\section{Overdrive penalty of sheet mismatch at fixed leakage}

\subsection{Premises and conventions}

A stack contains $N$ nanosheet channels of an $n$-type transistor. They share one source, one drain and one gate. The source is the zero of potential, and the drain stands at the supply voltage $V_{DD}$ in both states considered here. The off state has gate voltage $V_G=0$, and the on state has $V_G=V_{DD}$. Sheet $i$ has threshold voltage $V_i$ at this drain voltage, with $i=1,\dots,N$ counted from top to bottom. The derivation rests on four premises.

\begin{enumerate}
\item The sheets conduct in parallel, so the stack current is the sum of the sheet currents.
\item In the off state each sheet carries an exponential subthreshold current with a common prefactor $I_*$ and a common slope voltage $v>0$,
\begin{equation}
I_i^{\mathrm{off}}=I_*\exp\left(\frac{V_G-V_i}{v}\right),\qquad V_G=0 .
\label{eq:off}
\end{equation}
\item In the on state each sheet carries a current linear in its overdrive, with a common transconductance $g>0$,
\begin{equation}
I_i^{\mathrm{on}}=g\,(V_G-V_i),\qquad V_G=V_{DD} .
\label{eq:on}
\end{equation}
\item The gate work function can be adjusted so that every threshold moves by the same amount $s$. The adjustment leaves $I_*$, $v$ and $g$ unchanged. After it, every threshold lies between $0$ and $V_{DD}$.
\end{enumerate}

The sheets are thus equal in everything except threshold. A taper of the gate length enters through the $V_i$ alone, while $I_*$, $v$ and $g$ are taken as independent of gate length. The slope voltage is related to the subthreshold swing $S$, the gate voltage per decade of current, by $S=v\ln 10$, as follows from Eq.~(\ref{eq:off}).

The mean threshold, the offsets from it and the variance are defined over the sheets of the one stack, with divisor $N$:
\begin{equation}
\bar V=\frac1N\sum_{i=1}^{N}V_i,\qquad d_i=\bar V-V_i,\qquad \sigma^2=\frac1N\sum_{i=1}^{N}d_i^2 .
\label{eq:defs}
\end{equation}
A positive $d_i$ marks a sheet whose threshold lies below the mean. By construction $\sum_i d_i=0$.

The reference is a matched stack of $N$ sheets with the same $I_*$, $v$ and $g$, all with threshold $V_0$, where $0<V_0<V_{DD}$. The penalty $P$ is the mean overdrive of the matched stack minus that of the mismatched stack, once the mismatched stack has been adjusted to the same total leakage.

\subsection{The leakage condition}

After a common shift $s$, the thresholds are $V_i+s$. By the first two premises, equality of the two leakage currents reads
\begin{equation}
I_*\sum_{i=1}^{N}\exp\left(-\frac{V_i+s}{v}\right)=N I_*\exp\left(-\frac{V_0}{v}\right).
\label{eq:match}
\end{equation}
The left side decreases strictly from infinity to zero as $s$ runs from $-\infty$ to $\infty$. Exactly one shift therefore satisfies the condition. To find it, substitute $V_i=\bar V-d_i$ and take the factors common to all sheets out of the sum:
\begin{equation}
\exp\left(-\frac{\bar V+s}{v}\right)\sum_{i=1}^{N}\exp\left(\frac{d_i}{v}\right)=N\exp\left(-\frac{V_0}{v}\right).
\end{equation}
Division by $N$, a logarithm and multiplication by $v$ give
\begin{equation}
\bar V+s=V_0+v\ln\left[\frac1N\sum_{i=1}^{N}\exp\left(\frac{d_i}{v}\right)\right].
\label{eq:shift}
\end{equation}
The left side is the mean threshold of the adjusted stack.

\subsection{The on-current and the penalty}

The third premise gives the on-current of the adjusted stack as
\begin{equation}
I^{\mathrm{on}}=g\sum_{i=1}^{N}(V_{DD}-V_i-s)=Ng\,(V_{DD}-\bar V-s).
\label{eq:ion}
\end{equation}
Because the law is linear, the on-current depends on the thresholds through their mean. The matched stack has on-current $I_0^{\mathrm{on}}=Ng(V_{DD}-V_0)$. The loss of mean overdrive is the difference of the two brackets,
\begin{equation}
P=(V_{DD}-V_0)-(V_{DD}-\bar V-s)=\bar V+s-V_0 ,
\end{equation}
and Eq.~(\ref{eq:shift}) turns this into
\begin{equation}
P=v\ln\left[\frac1N\sum_{i=1}^{N}\exp\left(\frac{\bar V-V_i}{v}\right)\right].
\label{eq:penalty}
\end{equation}
The reference threshold $V_0$ has dropped out. The penalty depends on the threshold differences within the stack and on $v$. If the reference is chosen with $V_0=\bar V$, the required work-function shift is $s=P$.

The relative loss of on-current follows from Eq.~(\ref{eq:ion}):
\begin{equation}
\frac{I_0^{\mathrm{on}}-I^{\mathrm{on}}}{I_0^{\mathrm{on}}}=\frac{P}{V_{DD}-V_0}.
\label{eq:loss}
\end{equation}
For the choice $V_0=\bar V$, the leakage before adjustment exceeds that of the matched stack by the factor $\exp(P/v)$, because this factor equals the bracket in Eq.~(\ref{eq:penalty}).

\subsection{Sign and bounds}

For every real $x$ the inequality $e^x\ge 1+x$ holds, with equality at $x=0$ alone. Setting $x=d_i/v$ and averaging over the sheets gives
\begin{equation}
\frac1N\sum_{i=1}^{N}\exp\left(\frac{d_i}{v}\right)\ge 1+\frac{1}{Nv}\sum_{i=1}^{N}d_i=1 .
\end{equation}
The logarithm is therefore not negative, and $P\ge0$. Equality requires every $d_i$ to vanish, which means that all thresholds coincide.

The largest offset $d_{\max}$ bounds the penalty on both sides. The sum of exponentials is at least its largest term and at most $N$ times that term, so that
\begin{equation}
d_{\max}-v\ln N\le P\le d_{\max}.
\label{eq:large}
\end{equation}
When $d_{\max}$ grows at fixed $N$ and $v$, the ratio $P/d_{\max}$ tends to one.

\subsection{Small spread}

Define the function
\begin{equation}
K(t)=\ln\left[\frac1N\sum_{i=1}^{N}e^{t d_i}\right],\qquad P=v\,K(1/v),
\end{equation}
and the normalized weights
\begin{equation}
p_i(t)=\frac{e^{t d_i}}{\sum_{j}e^{t d_j}},\qquad \langle f\rangle_t=\sum_{i=1}^{N}p_i(t)f_i .
\label{eq:weights}
\end{equation}
Differentiation of the weights gives $dp_i/dt=p_i\,(d_i-\langle d\rangle_t)$. Repeated use of this rule yields
\begin{equation}
K'=\langle d\rangle_t,\qquad K''=\langle(d-\langle d\rangle_t)^2\rangle_t,\qquad K'''=\langle(d-\langle d\rangle_t)^3\rangle_t .
\label{eq:derivs}
\end{equation}
In the last step the derivative of $\langle d\rangle_t$ inside the square contributes nothing, because it multiplies $\langle d-\langle d\rangle_t\rangle_t=0$.

At $t=0$ all weights equal $1/N$. Hence $K(0)=0$, $K'(0)=0$ and $K''(0)=\sigma^2$. Taylor's theorem with the Lagrange remainder then states that some $\tau$ between $0$ and $1/v$ satisfies
\begin{equation}
P=\frac{\sigma^2}{2v}+\frac{K'''(\tau)}{6v^2}.
\label{eq:taylor}
\end{equation}

The remainder can be bounded by the full threshold range $\Delta V=\max_i V_i-\min_i V_i$. The mean $\langle d\rangle_t$ lies between the smallest and the largest offset, so $|d_i-\langle d\rangle_t|\le\Delta V$. The variance $K''$ is at most the mean squared distance from the midpoint of the range, since the mean minimizes the mean squared distance. Every offset lies within $\Delta V/2$ of the midpoint, so $K''\le\Delta V^2/4$. Together these bounds give $|K'''|\le\Delta V\,K''\le\Delta V^3/4$, and
\begin{equation}
\left|P-\frac{\sigma^2}{2v}\right|\le\frac{\Delta V^3}{24v^2}.
\label{eq:error}
\end{equation}
Stopping the Taylor expansion one order earlier gives $P=K''(\tau')/(2v)$ for some $\tau'$ in the same interval, and thus
\begin{equation}
P\le\frac{\Delta V^2}{8v}.
\label{eq:upper}
\end{equation}

To compare the remainder with the leading term, note that the two extreme offsets have opposite signs and magnitudes that add to $\Delta V$. The sum of their squares is at least $\Delta V^2/2$, so $\sigma^2\ge\Delta V^2/(2N)$. The ratio of the remainder to $\sigma^2/(2v)$ is therefore at most $N\Delta V/(6v)$ in magnitude. It vanishes as $\Delta V/v\to0$ at fixed $N$, which establishes
\begin{equation}
P\simeq\frac{\sigma^2}{2v}\qquad(\Delta V\ll v/N).
\label{eq:small}
\end{equation}

\subsection{Leakage shares and sensitivity}

The weights of Eq.~(\ref{eq:weights}) at $t=1/v$ are the shares of the sheets in the total leakage,
\begin{equation}
p_i=\frac{e^{-V_i/v}}{\sum_j e^{-V_j/v}} ,
\end{equation}
and a common threshold shift leaves them unchanged. Writing the penalty as
\begin{equation}
P=\bar V+v\ln\left[\frac1N\sum_{i=1}^{N}e^{-V_i/v}\right]
\end{equation}
and differentiating with respect to one threshold at fixed values of the others gives
\begin{equation}
\frac{\partial P}{\partial V_j}=\frac1N-p_j .
\label{eq:sens}
\end{equation}
The first term comes from the mean and the second from the logarithm. Raising the threshold of a sheet by a sufficiently small amount lowers the penalty if that sheet carries more than its equal share $1/N$ of the leakage. In a mismatched stack the sheet with the lowest threshold meets this condition.

\subsection{Uniform threshold taper}

Let the threshold rise by the same step $\delta>0$ from each sheet to the next one below, so that $V_i=V_1+(i-1)\delta$. The offsets are then
\begin{equation}
d_i=\left(\frac{N+1}{2}-i\right)\delta .
\end{equation}
The exponentials form a geometric series with ratio $e^{-\delta/v}$. Its sum is
\begin{equation}
\sum_{i=1}^{N}e^{d_i/v}=e^{(N-1)\delta/(2v)}\,\frac{1-e^{-N\delta/v}}{1-e^{-\delta/v}}=\frac{\sinh[N\delta/(2v)]}{\sinh[\delta/(2v)]},
\end{equation}
where the last form results from extracting $e^{-N\delta/(2v)}$ from the numerator and $e^{-\delta/(2v)}$ from the denominator. The penalty becomes
\begin{equation}
P=v\ln\left\{\frac{\sinh[N\delta/(2v)]}{N\sinh[\delta/(2v)]}\right\}.
\label{eq:uniform}
\end{equation}
The variance of $N$ equally spaced values is $\sigma^2=(N^2-1)\delta^2/12$. Equation~(\ref{eq:small}) then gives the leading term $(N^2-1)\delta^2/(24v)$. At fixed step and small spread, the penalty thus grows with the number of sheets as $N^2-1$.

\subsection{Illustration: four sheets with tapered gate length}

Consider a model stack with $N=4$ at 300~K and a supply voltage of 0.7~V. The gate length rises from 14~nm at the top sheet in steps of 1~nm towards the bottom. The slope voltage is $v=\eta k_BT/q$, with $k_B$ the Boltzmann constant, $q$ the elementary charge and an assumed ideality factor $\eta=\,$1.2. This gives $v=\,$31.0~mV. The thresholds follow the assumed roll-off law
\begin{equation}
V_i=V_\infty-B\,e^{-L_i/\ell},
\label{eq:rolloff}
\end{equation}
with the assumed parameters $V_\infty=\,$0.32~V, $B=\,$1.5~V and $\ell=\,$5~nm. The top sheet has the shortest gate and hence the lowest threshold. The resulting thresholds, offsets and leakage shares are as follows.

\begin{center}
\begin{tabular}{lcccc}
\hline
Sheet & $L_i$ (nm) & $V_i$ (mV) & $d_i$ (mV) & $p_i$ \\
\hline
1 (top) & 14 & 228.8 & $21.9$ & 0.448 \\
2 & 15 & 245.3 & $5.4$ & 0.263 \\
3 & 16 & 258.9 & $-8.1$ & 0.170 \\
4 (bottom) & 17 & 269.9 & $-19.2$ & 0.119 \\
\hline
\end{tabular}
\end{center}

The matched reference is given the mean threshold, $V_0=\bar V=\,$250.7~mV. Before adjustment, the tapered stack leaks 1.13 times as much as the reference. Equation~(\ref{eq:penalty}) gives the penalty
\begin{equation}
P=v\ln\left[\frac14\sum_{i=1}^{4}e^{d_i/v}\right]=3.84\ \mathrm{mV}.
\end{equation}
This is also the amount by which the work function must raise all four thresholds. The adjusted thresholds remain between $0$ and $V_{DD}$, as the fourth premise requires.

The standard deviation of the thresholds is 15.4~mV, and the leading term $\sigma^2/(2v)$ is 3.81~mV. With the range $\Delta V=\,$41.2~mV, Eq.~(\ref{eq:error}) confines the difference between this term and $P$ to at most 3.02~mV, and Eq.~(\ref{eq:upper}) limits the penalty itself to 6.82~mV. A uniform taper with the same top and bottom thresholds has the step $\delta=\,$13.7~mV, for which Eq.~(\ref{eq:uniform}) gives 3.69~mV.

The full penalty falls below the leading term $\sigma^2/(2v)$ as the threshold step grows, and it approaches the lower bound at large steps. The curves show $P$ against $\delta$ for a uniform taper of four sheets at $v=\,$31.0~mV, with the lower bound taken as the larger of zero and $d_{\max}-v\ln N$. The vertical line marks the step $\delta=\,$13.7~mV, where the leading term is still close to the full result.

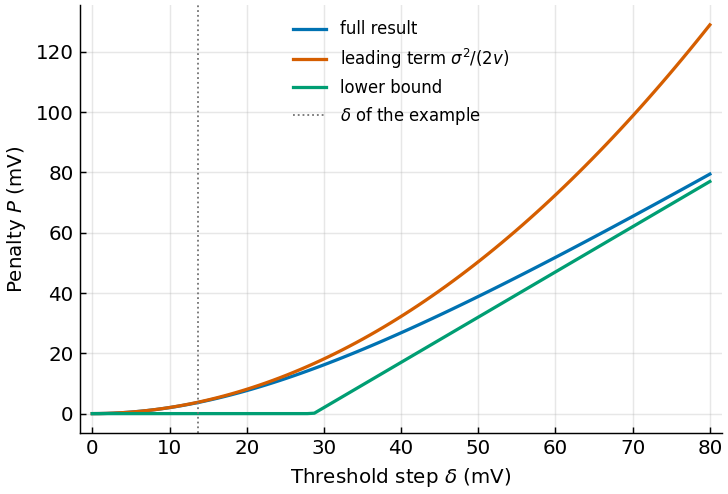

The matched stack has an overdrive of 449~mV. By Eq.~(\ref{eq:loss}), the taper costs 0.854\,\% of the on-current at fixed leakage. The sensitivity of Eq.~(\ref{eq:sens}) for the top sheet is $\partial P/\partial V_1=-0.198$. Raising the top threshold alone by a small amount therefore lowers the penalty by 0.198 times that amount.